\section{Hole density of a deep, partly compensated acceptor}

A nitride layer contains acceptors of density $N_A$ and compensating donors of density $N_D$, with $0\le N_D<N_A$. When the acceptor level lies several $k_BT$ above the valence-band edge, part of the acceptors stay neutral, and the hole density $p$ differs from $N_A-N_D$. It follows from three relations: the number of holes in the valence band, the occupation of the acceptors, and charge neutrality.

\subsection{Premises and conventions}

\begin{enumerate}
\item The layer is homogeneous, electrically neutral and in thermal equilibrium at temperature $T$. The chemical potential of the electrons is $\mu$.
\item The valence band is described by one parabolic band with edge $E_v$ and density-of-states mass $m_h$. The holes are nondegenerate, which means $e^{(E_v-\mu)/k_BT}\ll 1$.
\item Each acceptor is either neutral ($A^0$) or singly negative ($A^-$), and different acceptors are independent. The density $N_A$ counts the acceptors that can exchange an electron with the valence band. Dopant atoms bound in inactive complexes are not counted.
\item Moving an electron from the valence-band edge to a neutral acceptor costs the energy $E_A>0$. The neutral acceptor has $g$ states of equal energy for each state of the negative acceptor.
\item Every compensating donor carries one positive charge, and the density of conduction electrons is left out of the charge balance. Both statements are checked in the numerical illustration.
\end{enumerate}

\subsection{Holes in the valence band}

Let $\varepsilon=E_v-E\ge 0$ be the energy of a hole, measured downward from the band edge. With two spin states, the number of states per volume with wave number below $k$ is
\begin{equation}
\frac{2}{(2\pi)^3}\,\frac{4\pi k^3}{3}=\frac{k^3}{3\pi^2},
\qquad k=\frac{\sqrt{2m_h\varepsilon}}{\hbar}.
\end{equation}
Its derivative with respect to $\varepsilon$ is the density of states
\begin{equation}
D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}\varepsilon^{1/2}.
\end{equation}
A state at energy $E$ is empty with the probability
\begin{equation}
1-\frac{1}{1+e^{(E-\mu)/k_BT}}=\frac{1}{1+e^{(\varepsilon+\mu-E_v)/k_BT}} .
\end{equation}
For nondegenerate holes the exponential in the denominator is large for every $\varepsilon\ge 0$, so the probability is replaced by $e^{-(\varepsilon+\mu-E_v)/k_BT}$. The hole density becomes
\begin{equation}
p=e^{-(\mu-E_v)/k_BT}\int_0^\infty D(\varepsilon)\,e^{-\varepsilon/k_BT}\,d\varepsilon .
\end{equation}
With $\int_0^\infty \varepsilon^{1/2}e^{-\varepsilon/k_BT}d\varepsilon=\tfrac{\sqrt{\pi}}{2}(k_BT)^{3/2}$ this gives
\begin{equation}
p=N_v\,e^{-(\mu-E_v)/k_BT},\qquad
N_v=2\left(\frac{2\pi m_hk_BT}{h^2}\right)^{3/2}.
\label{eq:holes}
\end{equation}

\subsection{Occupation of the acceptors}

An acceptor exchanges electrons and energy with the crystal, so its states have grand-canonical weights. Take the neutral acceptor as the zero of energy and of electron number. The negative acceptor then has one electron more and the energy $E_v+E_A$. The grand partition function of one acceptor is
\begin{equation}
\Xi=g+e^{(\mu-E_v-E_A)/k_BT}.
\end{equation}
The mean number of extra electrons equals the probability of the negative state:
\begin{equation}
\frac{N_A^-}{N_A}=k_BT\,\frac{\partial\ln\Xi}{\partial\mu}
=\frac{1}{1+g\,e^{(E_v+E_A-\mu)/k_BT}} .
\label{eq:occupation}
\end{equation}
Equation (\ref{eq:holes}) gives $e^{(E_v-\mu)/k_BT}=p/N_v$. Inserting this removes the chemical potential:
\begin{equation}
\frac{N_A^-}{N_A}=\frac{K}{K+p},\qquad
K=\frac{N_v}{g}\,e^{-E_A/k_BT}.
\label{eq:K}
\end{equation}
The neutral fraction is $p/(K+p)$, and the ratio of the two fractions yields
\begin{equation}
\frac{p\,N_A^-}{N_A^0}=K .
\label{eq:massaction}
\end{equation}
This is the law of mass action for $A^0\rightleftharpoons A^-+h^+$. The constant $K$ has the dimension of a density. It equals the hole density at which half of the acceptors are ionised.

\subsection{Charge neutrality and the hole density}

The positive charges are the holes and the ionised donors, and the negative charges are the ionised acceptors. Neutrality and the conservation of acceptors give
\begin{equation}
N_A^-=p+N_D,\qquad N_A^0=N_A-N_D-p .
\end{equation}
Equation (\ref{eq:massaction}) then contains $p$ as its single unknown:
\begin{equation}
\frac{p\,(p+N_D)}{N_A-N_D-p}=K .
\label{eq:balance}
\end{equation}
Multiplication by the denominator and collection of powers of $p$ lead to
\begin{equation}
p^2+(N_D+K)\,p-K(N_A-N_D)=0 .
\label{eq:quadratic}
\end{equation}
The product of the two roots is $-K(N_A-N_D)<0$, so the roots are real and have opposite signs. A density is positive, which selects
\begin{equation}
\boxed{\,p=\frac{-(N_D+K)+\sqrt{(N_D+K)^2+4(N_A-N_D)K}}{2}\,}
\label{eq:result}
\end{equation}

This root must also leave a positive density of neutral acceptors. At $p=N_A-N_D$ the left side of (\ref{eq:quadratic}) equals $N_A(N_A-N_D)>0$, while at $p=0$ it is negative. The positive root therefore lies between $0$ and $N_A-N_D$, as required.

\subsection{Limits and bounds}

Multiplying numerator and denominator of (\ref{eq:result}) by the sum of the root and $N_D+K$ gives the equivalent form
\begin{equation}
p=\frac{2(N_A-N_D)K}{N_D+K+\sqrt{(N_D+K)^2+4(N_A-N_D)K}} .
\label{eq:conjugate}
\end{equation}
Treat $K$ as a variable at fixed dopant densities. Three limits follow:
\begin{align}
K\to\infty:&\quad p\to N_A-N_D,\\
K\to 0,\ N_D>0:&\quad \frac{p}{K}\to\frac{N_A-N_D}{N_D},\\
K\to 0,\ N_D=0:&\quad \frac{p}{\sqrt{K}}\to\sqrt{N_A}.
\end{align}
In the first limit the square root in (\ref{eq:conjugate}) grows as $K$, so the denominator grows as twice $K$. In the second the square root tends to $N_D$, and the denominator to twice $N_D$. In the third the term proportional to $KN_A$ dominates under the root, and the denominator behaves as $2\sqrt{KN_A}$.

The corresponding expressions are also upper bounds. Since $p>0$, equation (\ref{eq:balance}) implies $p(p+N_D)<K(N_A-N_D)$. Dropping either $p$ or $N_D$ from the bracket on the left preserves the inequality, so that
\begin{equation}
p<\frac{K(N_A-N_D)}{N_D}\quad(N_D>0),\qquad
p<\sqrt{K(N_A-N_D)} .
\label{eq:bounds}
\end{equation}

\subsection{Effect of one more donor}

Differentiate (\ref{eq:quadratic}) with respect to $N_D$ at fixed $N_A$ and $K$:
\begin{equation}
(2p+N_D+K)\frac{\partial p}{\partial N_D}+p+K=0,
\qquad
\frac{\partial p}{\partial N_D}=-\frac{p+K}{2p+N_D+K}.
\label{eq:donor}
\end{equation}
The denominator exceeds the numerator by $p+N_D>0$. An added donor thus removes less than one hole. The rest of its positive charge is balanced by further ionised acceptors, because $N_A^-=p+N_D$ gives $\partial N_A^-/\partial N_D=1+\partial p/\partial N_D>0$.

\subsection{Apparent activation energy}

Let $N_A$, $N_D$, $E_A$, $g$ and $m_h$ be independent of temperature. The apparent activation energy is defined by the local slope
\begin{equation}
E_{\mathrm{app}}=-\frac{d\ln p}{d(1/k_BT)} .
\end{equation}
The logarithm of (\ref{eq:balance}) is
\begin{equation}
\ln p+\ln(p+N_D)-\ln(N_A-N_D-p)=\ln K .
\end{equation}
Differentiation, with $dp=p\,d\ln p$, gives
\begin{equation}
s\equiv\frac{d\ln p}{d\ln K}
=\left[1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}\right]^{-1}.
\label{eq:slope}
\end{equation}
From (\ref{eq:K}) and $N_v\propto T^{3/2}$,
\begin{equation}
-\frac{d\ln K}{d(1/k_BT)}=E_A+\tfrac32k_BT .
\end{equation}
The chain rule combines the two results:
\begin{equation}
E_{\mathrm{app}}=s\left(E_A+\tfrac32k_BT\right).
\label{eq:app}
\end{equation}
For $K\to0$ the factor $s$ tends to $1$ if $N_D>0$, and to $1/2$ if $N_D=0$. The slope of $\ln p$ against $1/k_BT$ thus depends on compensation as well as on the acceptor depth.

\subsection{Illustration: a model of Mg-doped GaN in a hot device}

Consider a GaN layer at 500 K with an active Mg density $N_A=$ 2 × 10¹⁹ cm$^{-3}$ and a donor density $N_D=$ 10¹⁸ cm$^{-3}$. The model uses an assumed acceptor energy $E_A=$ 0.2 eV, an assumed degeneracy ratio $g=$ 4 and an assumed hole mass $m_h=$ 1.5 $m_e$, where $m_e$ is the free-electron mass. The resulting densities belong to this model.

Equation (\ref{eq:holes}) gives $N_v=$ 9.92 × 10¹⁹ cm$^{-3}$. The thermal energy is $k_BT=$ 43.1 meV, and (\ref{eq:K}) gives $K=$ 2.39 × 10¹⁷ cm$^{-3}$. Equation (\ref{eq:result}) then yields the hole density

\begin{center}
$p=$ 1.60 × 10¹⁸ cm$^{-3}$.
\end{center}

The ionised share of the acceptors is $(p+N_D)/N_A=$ 13.0 \%. The two bounds in (\ref{eq:bounds}) are 4.54 × 10¹⁸ cm$^{-3}$ and 2.13 × 10¹⁸ cm$^{-3}$, and both lie above $p$.

The hole density $p$ from (\ref{eq:result}) is plotted against $K$ together with the two bounds, at fixed $N_A=$ 2 × 10¹⁹ cm$^{-3}$ and $N_D=$ 10¹⁸ cm$^{-3}$; the vertical line marks the value of $K$ at 500 K. At small $K$ the density follows the bound proportional to $K$, and at large $K$ it levels off towards $N_A-N_D$. The layer lies between these limits, near the bend where the square-root bound has become the lower of the two.

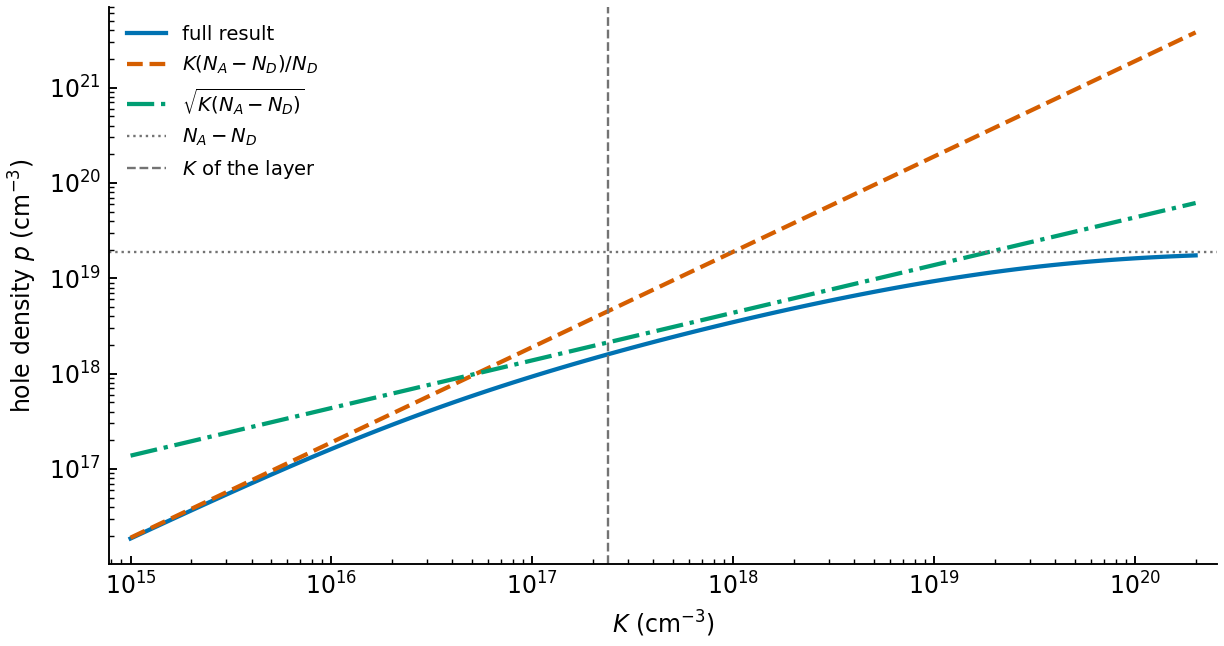

Without donors the same acceptor density would give 2.07 × 10¹⁸ cm$^{-3}$. The donors therefore remove on average 0.470 holes each, in agreement with the inequality derived from (\ref{eq:donor}). Equation (\ref{eq:slope}) gives $s=$ 0.586, and (\ref{eq:app}) gives $E_{\mathrm{app}}=$ 0.155 eV, which is smaller than $E_A$.

\paragraph{Check of nondegeneracy.} Let $\eta=(E_v-\mu)/k_BT$. Keeping the full Fermi function in the hole integral replaces $N_ve^{\eta}$ by $N_vF_{1/2}(\eta)$, with
\begin{equation}
F_{1/2}(\eta)=\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{x^{1/2}\,dx}{1+e^{x-\eta}} .
\end{equation}
Together with (\ref{eq:occupation}), neutrality reads
\begin{equation}
N_vF_{1/2}(\eta)+N_D=\frac{N_A}{1+g\,e^{\eta+E_A/k_BT}} .
\end{equation}
Its numerical solution gives a hole density of 1.595 × 10¹⁸ cm$^{-3}$, which differs from the nondegenerate result by 0.33 \%.

\paragraph{Check of the charge balance.} The compiled band gap of GaN is $E_g=$ 3.44 eV at 300 K (Wing, 2021), and the model assumes the same value at the device temperature. For a parabolic conduction band with an assumed mass of 0.2 $m_e$, the derivation of (\ref{eq:holes}) applies to electrons with $N_c=2(2\pi m_ck_BT/h^2)^{3/2}$, where $m_c$ is that mass. Multiplying the electron and hole densities eliminates $\mu$:
\begin{equation}
np=N_cN_v\,e^{-E_g/k_BT}.
\end{equation}
This gives $n/p=$ 4.0 × 10⁻³³, so conduction electrons do not affect the charge balance at the printed precision.

Let the donor level lie an assumed energy $\varepsilon_D=$ 0.03 eV below the conduction-band edge, and let the neutral donor have an assumed number $g_D=$ 2 of states for each state of the positive donor. The grand-canonical weights of the two charge states, with $\mu$ eliminated by (\ref{eq:holes}), give
\begin{equation}
\frac{N_D^0}{N_D^+}=g_D\,\frac{N_v}{p}\,e^{-(E_g-\varepsilon_D)/k_BT}.
\end{equation}
The ratio is 5.3 × 10⁻³³, which confirms that the donors may be counted as fully ionised in this model.